# Magnetovolume coupling and the Invar effect in Stoner–Wohlfarth theory

**Aim.** Derive the magnetic volume strain, its thermal expansion, the forced strain and $T_c(P)$ of a weak itinerant ferromagnet from one free energy.

## 1. Premises and conventions

- SI units. $V_0$ is the volume of the nonmagnetic state at $T=0$, $P=0$. The volume strain is $w=(V-V_0)/V_0$.
- Energies, electron numbers and densities of states are counted per $V_0$. $M$ is the magnetic moment divided by $V_0$, and $H$ is the internal field.
- Both spin bands have the same density of states $N(\varepsilon)$ per spin, smooth near the Fermi level. The total electron number $n$ is fixed.
- With $m=n_+-n_-$ and $M=\mu_B m$, exchange contributes the mean-field energy $-\tfrac14 I m^2$.
- All thermal free energy is that of the band electrons. Lattice vibrations and spin fluctuations are left out.
- The crystal is cubic, the pressure is hydrostatic and the strain is isotropic. To first order the linear strain is $w/3$.
- The ferromagnet is weak: $\delta=IN-1$ is positive and small. Count $M^2$, $T^2$, $w$ and $P$ as order $\delta$, and $H$ as order $\delta^{3/2}$. Keep all terms of the free energy through order $\delta^2$.

Below, $N$, $N'$, $N''$ denote the density of states and its energy derivatives at the nonmagnetic Fermi level at $w=0$.

## 2. Band free energy at fixed volume

**One spin species.** Let $e(n_s)$ be its ground-state energy. Its Fermi energy is $\varepsilon_s=de/dn_s$, and $d\varepsilon_s/dn_s=1/N(\varepsilon_s)$.

The Sommerfeld expansion of the grand potential is
$$\Omega(T,\mu)=\Omega(0,\mu)-\frac{\pi^2}{6}k_B^2T^2N(\mu)+O(T^4).$$
The free energy $n_s\mu+\Omega$ is stationary in $\mu$. Its first correction at fixed $n_s$ is therefore the correction to $\Omega$ taken at the unshifted $\mu=\varepsilon_s$:
$$F_s=e(n_s)-\frac{\pi^2}{6}k_B^2T^2N(\varepsilon_s).$$

**Derivatives.** Apply $d/dn_s=N^{-1}d/d\varepsilon$ repeatedly:
$$e''=\frac1N,\qquad e'''=-\frac{N'}{N^3},\qquad e''''=\frac{3N'^2-NN''}{N^5},\qquad \frac{d^2N}{dn_s^2}=\frac{NN''-N'^2}{N^3}.$$

**Sum over spins.** Put $n_\pm=(n\pm m)/2$. Odd powers of $m$ cancel, so
$$F_++F_-=\text{const}-\frac{\pi^2}{3}k_B^2T^2N+\frac{m^2}{4N}+\frac{3N'^2-NN''}{192N^5}m^4+\frac{\pi^2k_B^2T^2}{24}\,\frac{N'^2-NN''}{N^3}m^2 .$$
Terms in $m^6$, $T^2m^4$ and $T^4m^2$ are of order $\delta^3$ and drop out. The $T^4$ term without $m$ is a constant at order $\delta^2$.

Add $-\tfrac14Im^2$ and set $m=M/\mu_B$. The part that depends on $M$ becomes
$$\tfrac12(-r_0+r_1T^2)M^2+\tfrac14uM^4,$$
$$r_0=\frac{IN-1}{2N\mu_B^2},\qquad r_1=\frac{\pi^2k_B^2}{12N\mu_B^2}\,R,\qquad u=\frac{S}{48N^3\mu_B^4},$$
$$R=\Big(\frac{N'}{N}\Big)^2-\frac{N''}{N},\qquad S=3\Big(\frac{N'}{N}\Big)^2-\frac{N''}{N}.$$
Take $R>0$ and $S>0$, so that $r_1$ and $u$ are positive.

## 3. Letting the volume respond

Three terms containing $w$ survive at order $\delta^2$.

**Elastic energy.** At $T=0$, $M=0$ the energy has its minimum at $w=0$. Its leading term is $w^2/(2\kappa)$, which defines the compressibility $\kappa$ of the nonmagnetic state.

**Magnetovolume coupling.** The coefficient of $\tfrac12M^2$ at $T=0$ is $(1/N-I)/(2\mu_B^2)$. Let $\nu=d\ln N/dw$ and $I_w=dI/dw$, both at $w=0$ and fixed $n$. The linear change of this coefficient gives $-CwM^2$ with
$$C=\frac{1}{4\mu_B^2}\Big(\frac{\nu}{N}+I_w\Big).$$
Take $C>0$.

**Nonmagnetic thermal pressure.** The term $-\tfrac{\pi^2}{3}k_B^2T^2N$ changes with $w$ through $N$. This gives $-\tfrac12gT^2w$ with
$$g=\frac{2\pi^2}{3}k_B^2N\nu .$$

With the work terms, the function to be minimised is
$$G=\tfrac12(-r_0+r_1T^2)M^2+\tfrac14uM^4+\frac{w^2}{2\kappa}-CwM^2-\tfrac12gT^2w+Pw-\mu_0HM .$$

## 4. Eliminating the strain

$G$ is convex in $w$, so its minimum over $w$ at given $M$ follows from $\partial G/\partial w=0$:
$$w=\kappa\left(CM^2+\tfrac12gT^2-P\right).$$
The magnetic part of the strain is
$$\boxed{w_m=\kappa CM^2}$$

Let $q=\tfrac12gT^2-P$. The terms containing $w$ then add up to
$$-\frac{\kappa}{2}(CM^2+q)^2=-\frac{\kappa C^2}{2}M^4-\kappa CqM^2-\frac{\kappa}{2}q^2 .$$
Collect powers of $M$:
$$G=\tfrac12\left(-r_0+\tilde r_1T^2+2\kappa CP\right)M^2+\tfrac14\tilde uM^4-\mu_0HM-\frac{\kappa}{2}q^2,$$
$$\tilde r_1=r_1-\kappa Cg,\qquad \tilde u=u-2\kappa C^2 .$$
Take $\tilde r_1>0$ and $\tilde u>0$. Pressure raises the coefficient of $M^2$ and so opposes magnetic order.

**Spontaneous magnetisation.** At $H=0$ a nonzero stationary point obeys
$$M^2=\frac{r_0-2\kappa CP-\tilde r_1T^2}{\tilde u}.$$
Where the right side is positive, $\partial^2G/\partial M^2=2\tilde uM^2>0$ there, while $M=0$ is a local maximum. The ordered state is then the minimum. Thus
$$M^2=M_0^2\left(1-\frac{T^2}{T_c^2}\right),\qquad M_0^2=\frac{r_0-2\kappa CP}{\tilde u},\qquad T_c^2=\frac{r_0-2\kappa CP}{\tilde r_1}.$$
Both $M_0$ and $T_c$ belong to the pressure $P$. Their ratio $M_0^2/T_c^2=\tilde r_1/\tilde u$ is independent of $P$.

## 5. Thermal expansion and the Invar condition

Differentiate $w_m/3$ at constant $P$ and $H=0$, for $T<T_c$:
$$\boxed{\alpha_m=-\frac23\,\kappa C M_0^2\,\frac{T}{T_c^2}}$$
The moment shrinks on heating, and the volume it held open shrinks with it. Because $M_0^2/T_c^2$ does not depend on $P$, neither does $\alpha_m$ at fixed $T$ within the ordered phase.

The electronic term adds $\kappa gT/3$. The total below $T_c$ is
$$\alpha=\frac{\kappa T}{3}\left(g-\frac{2C\tilde r_1}{\tilde u}\right)=\frac{\kappa T}{3}\,\frac{gu-2Cr_1}{\tilde u}.$$
In the second form the two terms $\pm2\kappa C^2g$ have cancelled. Above $T_c$, $\alpha=\kappa gT/3$. On heating through $T_c$, $\alpha$ therefore jumps up by $\tfrac23\kappa CM_0^2/T_c$.

**Invar condition.** The expansion vanishes throughout the ordered phase if
$$gu=2Cr_1 .$$

**Band form.** Let $I$ be independent of volume, so $C=\nu/(4\mu_B^2N)$, and let $\nu>0$. Insert the coefficients of Section 2:
$$\frac{2Cr_1}{gu}=\frac{3R}{S},\qquad S-3R=\frac{2N''}{N},$$
$$\alpha=\frac{\kappa gT}{3}\,\frac{u}{\tilde u}\,\frac{2N''}{NS}\qquad(T<T_c).$$
The curvature of the density of states decides the sign:

- $N''=0$: full compensation, the Invar effect of this model.
- $N''<0$: contraction on heating below $T_c$.
- $N''>0$: positive expansion, smaller than the electronic term $\kappa gT/3$ because $\alpha_m<0$.

## 6. Forced strain and pressure dependence

**Forced strain.** At fixed $T$ and $P$ the field enters $w$ through $M$. With $\chi=(\partial M/\partial H)_{T,P}$,
$$\boxed{\left(\frac{\partial w}{\partial H}\right)_{T,P}=2\kappa CM\chi}$$

The equation of state is $\mu_0H=(-r_0+\tilde r_1T^2+2\kappa CP)M+\tilde uM^3$. Differentiate it and let $H\to0$ in the ordered phase:
$$\chi=\frac{\mu_0}{2\tilde uM^2},\qquad \left(\frac{\partial w}{\partial H}\right)_{T,P}=\frac{\mu_0\kappa C}{\tilde uM}.$$

*Check.* At the minimum $\partial G/\partial P=w$ and $\partial G/\partial H=-\mu_0M$. Equality of mixed derivatives demands $\partial w/\partial H=-\mu_0\,\partial M/\partial P$. From Section 4, $\partial M^2/\partial P=-2\kappa C/\tilde u$, hence $-\mu_0\,\partial M/\partial P=\mu_0\kappa C/(\tilde uM)$. The two agree.

**Curie temperature.** $T_c^2$ is linear in $P$. Differentiation gives $2T_c\,dT_c/dP=-2\kappa C/\tilde r_1$, or
$$\boxed{\frac{dT_c}{dP}=-\frac{A}{T_c},\qquad A=\frac{\kappa C}{\tilde r_1}}$$
The constant $A$ does not depend on $P$. Let $T_{c0}=T_c(P=0)$. Then
$$T_c(P)=T_{c0}\sqrt{1-\frac{P}{P_c}},\qquad P_c=\frac{r_0}{2\kappa C}=\frac{T_{c0}^2}{2A}.$$
The slope steepens as $T_c$ falls.

**Measurable form.** Let $\chi_0$ be $\chi$ at $T=0$, $P=0$, $H\to0$. There $\tilde uM_0^2=r_0$, so $r_0=\mu_0/(2\chi_0)$. With $\tilde r_1=r_0/T_{c0}^2$,
$$P_c=\frac{\mu_0}{4\kappa C\chi_0},\qquad A=\frac{2\kappa C\chi_0T_{c0}^2}{\mu_0}.$$

**Compressibility.** In the ordered phase at $H=0$,
$$-\left(\frac{\partial w}{\partial P}\right)_T=\kappa\left(1+\frac{2\kappa C^2}{\tilde u}\right)=\kappa\,\frac{u}{\tilde u}.$$
The ordered phase is softer than the nonmagnetic one.

## 7. Illustration: a model of Ni₃Al under pressure

**Compiled values.** Lattice constant $a=$ 3.572 Å (source "Tensorial elastic properties and stability"). Bulk modulus $B=$ 173.9 GPa (Zarkevich 2023). Neither entry states a temperature. The model sets $V_0=a^3$ per cubic cell and $\kappa=1/B$.

**Assumed parameters at $P=0$.** Moment 0.2 $\mu_B$ per cubic cell at $T=0$; $T_{c0}=$ 40 K; $\chi_0=$ 0.001; coupling $C/\mu_0=$ 5000. The results below belong to this model.

**Magnetisation and strain.** The moment per cell divided by $a^3$ gives $M_0=$ 4.07 × 10⁴ A/m. The spontaneous volume strain at $T=0$ is $\kappa CM_0^2=$ 5.98 × 10⁻⁵.

**Curie temperature.** Since $\kappa=1/B$, the critical pressure is $P_c=B\mu_0/(4C\chi_0)=$ 8.70 GPa. The slope constant is $A=T_{c0}^2/(2P_c)=$ 92.0 K²/GPa.

| $P$ (GPa) | $T_c$ (K) | $dT_c/dP$ (K/GPa) |
|---|---|---|
| 0 | 40 | −2.30 |
| 4 | 29.4 | −3.13 |

**Expansion.** At 20 K the magnetic term is $\alpha_m=$ −4.99 × 10⁻⁷ K⁻¹. It is the same at both pressures, because 20 K lies below both Curie temperatures.

At 4 GPa the magnetic strain $w_m$ lies below its zero-pressure curve by the same amount at every temperature up to the lower Curie temperature, so the two curves have equal slopes at 20 K. Both are plotted against $T$ at $H=0$, with the other model parameters held fixed. Each falls to zero at its own Curie temperature, 29.4 K under pressure and 40 K without it.

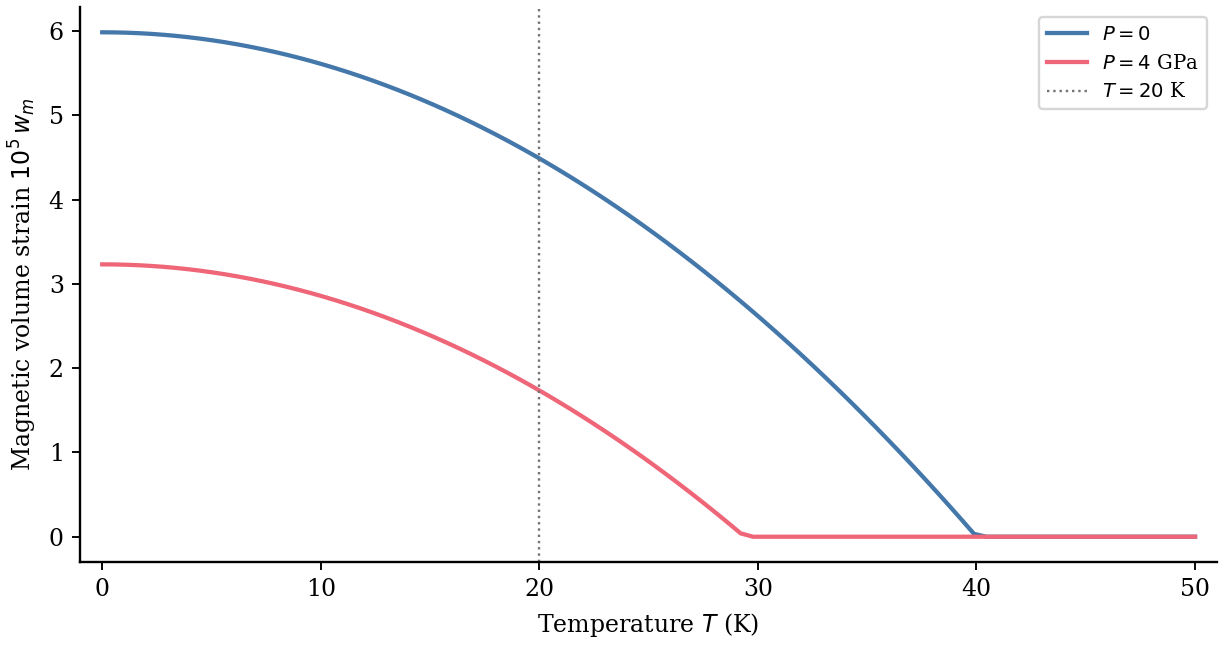

**Forced strain.** At $T=0$, $P=0$ and $H\to0$, $\partial w/\partial(\mu_0H)=2\kappa CM_0\chi_0/\mu_0=$ 2.34 × 10⁻⁶ T⁻¹.

**Softening.** The ordered phase has $u/\tilde u-1=$ 0.00120. Assigning $B$ to the ordered instead of the nonmagnetic phase would thus change $\kappa$ by less than one percent.